Conventions

I work in Hartree atomic units, with electron charge −1 and a nonrelativistic Hamiltonian without spin-dependent terms,

H = Σₙ [½(−i∇ₙ + A(rₙ))² + v(rₙ)] + V_ee,

where V_ee is the Coulomb repulsion. For a normalised N-electron state Ψ I define the density, the paramagnetic current density and the kinetic energy density by

ρ = N∫|Ψ|²,  j_p = N∫Im(Ψ*∇₁Ψ),  τ = (N/2)∫|∇₁Ψ|²,

summing over all spins and integrating over all positions except r₁. For a determinant of orthonormal orbitals ψ_k these become

ρ = Σ|ψ_k|²,  j_p = Σ Im(ψ_k*∇ψ_k),  τ = ½Σ|∇ψ_k|².

From here on, an integral without a stated measure runs over all space. With ⟨T⟩ = ∫τ, expanding the square in H gives

E = ⟨T + V_ee⟩ + ∫j_p·A + ∫ρ(v + ½|A|²).  (1)

Problem 1. A local change of phase

Multiply Ψ by exp[iΣₙ f(rₙ)], where f is real, smooth and single-valued and ∫ρ|∇f|² is finite. Find the changes in ρ, j_p and τ, and the change of A that keeps E fixed.

Solution. The factor has modulus one, and apart from this factor ∇₁Ψ becomes ∇₁Ψ + iΨ∇f. Inserting this in the definitions, I get

ρ → ρ,
j_p → j_p + ρ∇f,
τ → τ + j_p·∇f + ½ρ|∇f|².  (2)

V_ee is multiplicative, so its expectation value stays the same. The kinetic energy changes by

Δ = ∫(j_p·∇f + ½ρ|∇f|²).

If I also replace A by A − ∇f, which leaves the magnetic field curl A unchanged, the last two terms of (1) together change by −Δ. The energy and the physical current j_p + ρA are thus gauge invariant, while j_p and τ are not.

Problem 2. Invariance of the exchange-correlation energy

Let F[ρ, j_p] be the infimum of ⟨T + V_ee⟩ over antisymmetric states with the given ρ and j_p, and T_s[ρ, j_p] the infimum of ⟨T⟩ over determinants with the same densities. Assume that at least one such determinant has finite kinetic energy. With the Hartree energy E_H[ρ], define E_xc = F − T_s − E_H. How does E_xc transform?

Solution. The phase factor maps the states with densities (ρ, j_p) one to one onto those with (ρ, j_p + ρ∇f); the inverse map uses −f. It also maps determinants onto determinants, since it multiplies each orbital by exp(if).

The shift Δ is fixed by ρ, j_p and f, so it is the same for every state in either search. Both infima therefore move by Δ:

F[ρ, j_p + ρ∇f] = F[ρ, j_p] + Δ,
T_s[ρ, j_p + ρ∇f] = T_s[ρ, j_p] + Δ.

E_H does not change, and Δ cancels in the difference:

E_xc[ρ, j_p + ρ∇f] = E_xc[ρ, j_p].  (3)

Problem 3. Vorticity and the exchange-correlation vector potential

Assume that ρ > 0 throughout space, that u = j_p/ρ is smooth, and that the functionals are differentiable. Find what (3) implies for the variables of E_xc and for A_xc = δE_xc/δj_p, taken at fixed ρ.

Solution. By (2), u changes into u + ∇f, so the vorticity

ν = curl(j_p/ρ)

is invariant. Conversely, take two currents with the same ρ and ν. Their fields u differ by a curl-free field, which on a simply connected domain is the gradient of a single-valued f. By (3) they have the same E_xc. Hence E_xc depends on j_p only through the vorticity:

E_xc[ρ, j_p] = Ē_xc[ρ, ν].  (4)

Next I take an infinitesimal f that vanishes outside a bounded region. Equation (3) and an integration by parts give

0 = ∫A_xc·ρ∇f = −∫f div(ρA_xc).

Since f is otherwise arbitrary,

div(ρA_xc) = 0.  (5)

I can also reach (5) from (4). Put K = δĒ_xc/δν. A localised variation δj_p produces δν = curl(δj_p/ρ), so

δE_xc = ∫K·curl(δj_p/ρ) = ∫(curl K)·δj_p/ρ.

Thus ρA_xc = curl K, and a curl has no divergence.

Making (1) stationary with respect to j_p gives δT_s/δj_p + A + A_xc = 0, so the Kohn–Sham electrons move in the vector potential A + A_xc. Their stationary orbitals obey the continuity equation div(j_p + ρA + ρA_xc) = 0. Condition (5) turns this into div(j_p + ρA) = 0, the continuity equation of the interacting system.

Problem 4. The kinetic energy density in a meta-GGA

From now on ρ, j_p and τ belong to one spin channel of a determinant with collinear spins. Multiplying each orbital of that channel by exp(if) changes them according to (2). Require a meta-GGA energy density e(ρ, ∇ρ, τ, j_p) to be invariant under (2) at each point where ρ > 0. Find its form and examine the one-orbital limit.

Solution. At any chosen point I can pick f with ∇f = −j_p/ρ. There (2) sends j_p to zero and τ to

τ_c = τ − |j_p|²/(2ρ).  (6)

Invariance then demands

e(ρ, ∇ρ, τ, j_p) = e(ρ, ∇ρ, τ_c, 0).

The right side is the current-free meta-GGA with τ replaced by τ_c, so the replacement is forced. It is also sufficient: under (2), |j_p|²/(2ρ) gains j_p·∇f + ½ρ|∇f|², just as τ does, and τ_c is invariant.

For the one-orbital limit I use Σψ_k*∇ψ_k = ½∇ρ + i j_p. Lagrange's identity, applied to each Cartesian component, gives

2ρτ − ¼|∇ρ|² − |j_p|² = Σ_(k<l) |w_kl|²,
w_kl = ψ_k∇ψ_l − ψ_l∇ψ_k.

With the von Weizsäcker density τ_W = |∇ρ|²/(8ρ), this reads

ρ(τ_c − τ_W) = ½Σ_(k<l) |w_kl|².  (7)

Hence τ_c ≥ τ_W. For one orbital the sum is empty and τ_c = τ_W, whether the orbital is real or complex. The uncorrected τ exceeds τ_W by |j_p|²/(2ρ) in that case.

Problem 5. One p orbital

Take the normalised radial function R = C r exp(−ζr), with C² = 4ζ⁵/3, and the orbitals

ψ₀ = √(3/(4π)) R cos θ,
ψ₊, ψ₋ = √(3/(8π)) R sin θ exp(±iφ).

Compare ∫τ, ∫τ_c and ∫τ_W for one electron in ψ₀ and in ψ₊.

Solution. I write each orbital as RY and denote the gradient on the unit sphere by ∇_Ω. For any normalised p function Y, ∫|Y|²dΩ = 1 and ∫|∇_ΩY|²dΩ = 2. The radial integrals are ∫R′²r²dr = ∫R²dr = ζ²/3. Both orbitals therefore have

∫τ = ½(ζ²/3 + 2ζ²/3) = ζ²/2.

The real orbital ψ₀ carries no current, so τ = τ_c = τ_W. For ψ₊, with b(r) = 3R²/(8π) and the azimuthal unit vector e_φ,

ρ = b sin²θ,  j_p = (b sin θ/r) e_φ.  (8)

Then |j_p|²/(2ρ) = b/(2r²), whose integral is ¾∫R²dr = ζ²/4. This leaves

∫τ_c = ∫τ_W = ζ²/4.

Half of the kinetic energy of ψ₊ lies in the current term, which the uncorrected τ − τ_W would count as a departure from the one-orbital limit.

Problem 6. Currents in boron and carbon

Model the two atoms by determinants built from the p orbitals above and two s orbitals with radial functions

R₁ = 2η^(3/2) exp(−ηr),
R₂ = (R − SR₁)/√(1 − S²),
S = ∫R₁R r²dr = 12Cη^(3/2)/(η + ζ)⁴.

The assumed exponents, in inverse bohr, are η = 4.7 and ζ = 1.3 for boron, and η = 5.7 and ζ = 1.6 for carbon. All numbers below belong to this model. At A = 0, decide whether the components M = 0 and M = 1 of the open-shell P term are related by a gauge transformation, and find the effect of (6) on

α = (τ − τ_W)/τ_unif,  τ_unif = (3/10)(6π²)^(2/3) ρ^(5/3).

Solution. Both spin channels contain 1s and 2s. I put the p electrons in the up-spin channel and follow that channel, since the other is the same in both components. The occupied p orbitals are:

Boron ²P: ψ₀ for M = 0, and ψ₊ for M = 1.
Carbon ³P: ψ₊ and ψ₋ for M = 0, and ψ₊ and ψ₀ for M = 1.

For each atom the two determinants belong to one L = 1 multiplet, so they have the same expectation value of the rotationally invariant H. The M = 0 states have no current; in carbon the currents of ψ₊ and ψ₋ cancel. Both M = 1 states have the current in (8). With c(r) = (R₁² + R₂²)/(4π) > 0, their densities are

ρ = c + b sin²θ (boron),
ρ = c + b sin²θ + 2b cos²θ (carbon).

The circulation of u around a circle of fixed r and θ is

Γ = 2πb sin²θ/ρ.

This is positive off the axis, whereas the gradient of a single-valued f has zero circulation. No gauge transformation removes the current, and by Stokes' theorem the M = 1 states have nonzero vorticity.

Let α_c be α evaluated with τ_c. Then

α − α_c = |j_p|²/(2ρτ_unif).

I evaluate the M = 1 states in the equatorial plane at r = 2/ζ, where r²R² peaks:

Boron: r = 1.54 bohr, Γ/(2π) = 0.592, α = 0.229, α_c = 0.0969.
Carbon: r = 1.25 bohr, Γ/(2π) = 0.592, α = 0.675, α_c = 0.543.

For M = 0, α and α_c coincide. An energy density that rises with α at fixed ρ and ∇ρ therefore places M = 1 higher with τ than with τ_c, and gives M = 0 the same energy either way.

Where in the atom does the current term matter? I plot α and α_c of the M = 1 states against r in the equatorial plane, with the exponents assumed above. The two nearly coincide in the 1s core, but in the valence region, where ψ₊ supplies much of the density, α lies visibly above α_c in both atoms, by |j_p|²/(2ρτ_unif).

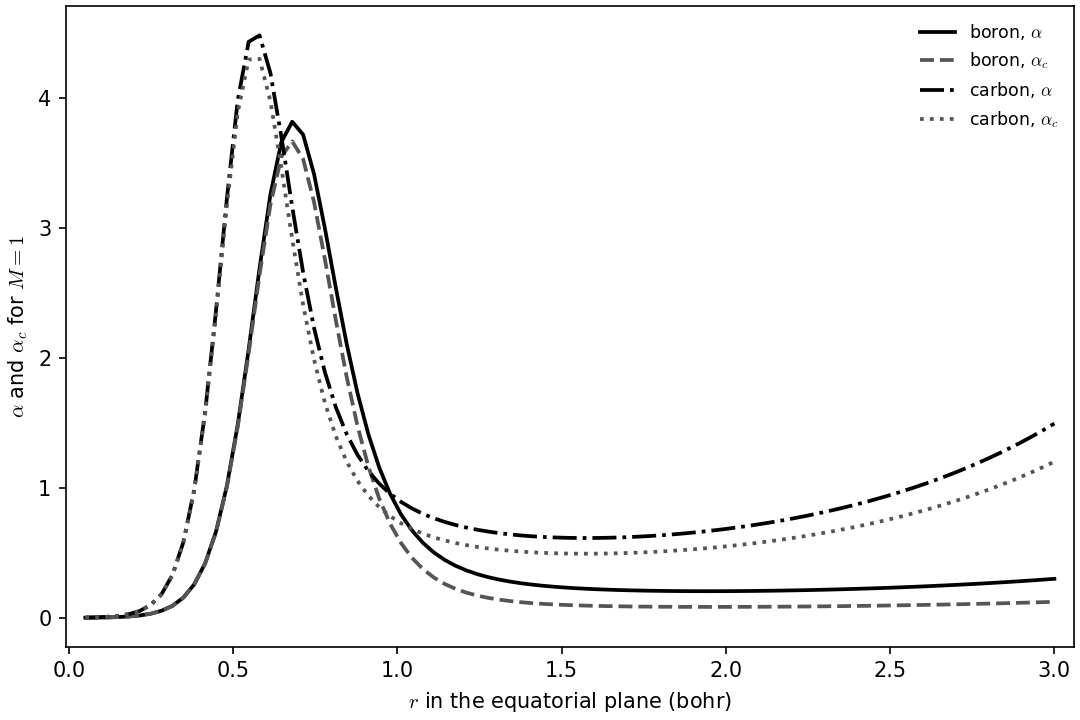

Problem 7. A test of the degeneracy

Take a model meta-GGA term γG, with constant γ, and compare its two versions

G = ∫ρ(τ − τ_W),  G_c = ∫ρ(τ_c − τ_W)

for the states of Problem 6. Does either respect the degeneracy? Is gauge invariance alone enough to ensure it?

Solution. By (7), G_c is a sum of ½∫|w_kl|² over pairs of occupied orbitals. There are three kinds of pair. The 1s–2s pair gives

G_ss = (1/(8π)) ∫(R₁R₂′ − R₂R₁′)² r²dr.

For an s orbital with radial function R_i and a p orbital RY,

w = [(R_iR′ − RR_i′)Y e_r + (R_iR/r)∇_ΩY]/√(4π),

where e_r is the radial unit vector. The two parts are orthogonal. Using the angular integrals of Problem 5 and summing over both s orbitals, I find for each p electron

G_sp = (1/(8π)) Σ_(i=1,2) ∫[(R_iR′ − RR_i′)² r² + 2R_i²R²] dr,

whichever p orbital it occupies.

For the p–p pair of carbon I write the angular functions as √(3/(4π)) n₁·e_r and √(3/(4π)) n₂·e_r, with orthonormal complex vectors n₁ and n₂. Then

w = (3/(4π))(R²/r) (n₁ × n₂) × e_r.

The vector n₁ × n₂ has unit norm, so the angular integral of |(n₁ × n₂) × e_r|² is 8π/3 for either component. With ∫R⁴dr = ζ⁵/24,

G_pp = (3/(4π)) ∫R⁴dr = ζ⁵/(32π).

None of these terms depends on M. Both components therefore have

G_c = G_ss + G_sp (boron),
G_c = G_ss + 2G_sp + G_pp (carbon).

The uncorrected version is G = G_c + ½∫|j_p|². The extra term vanishes for M = 0, and for M = 1 the current in (8) gives

G(M = 1) − G(M = 0) = (3/(16π)) ∫R⁴dr = ζ⁵/(128π).  (9)

The up-spin values, in atomic units, are:

Boron: G_c = 0.9280 for both components; G = 0.9280 for M = 0 and 0.9373 for M = 1.
Carbon: G_c = 4.2622 for both components; G = 4.2622 for M = 0 and 4.2883 for M = 1.

To see whether gauge invariance is enough, I try ∫ρ², which is invariant because it contains no current or phase. The angular integral of |Y|⁴ is 9/(20π) for ψ₀ and 3/(10π) for ψ₊ or ψ₋, and the cross terms with the spherical density do not depend on M. Carbon's p density is a spherical shell minus one such orbital. For both atoms, then, ∫ρ² is larger for M = 0 than for M = 1, by (3/(20π))∫R⁴r²dr. Gauge invariance alone does not ensure degeneracy, because the two components have different densities.

For the term γG, however, the whole splitting comes from the current. With τ it separates the degenerate components by γζ⁵/(128π), which in atomic units is 0.00923 γ for the boron model and 0.0261 γ for the carbon model. With τ − |j_p|²/(2ρ) in place of τ, the splitting is zero in both atoms.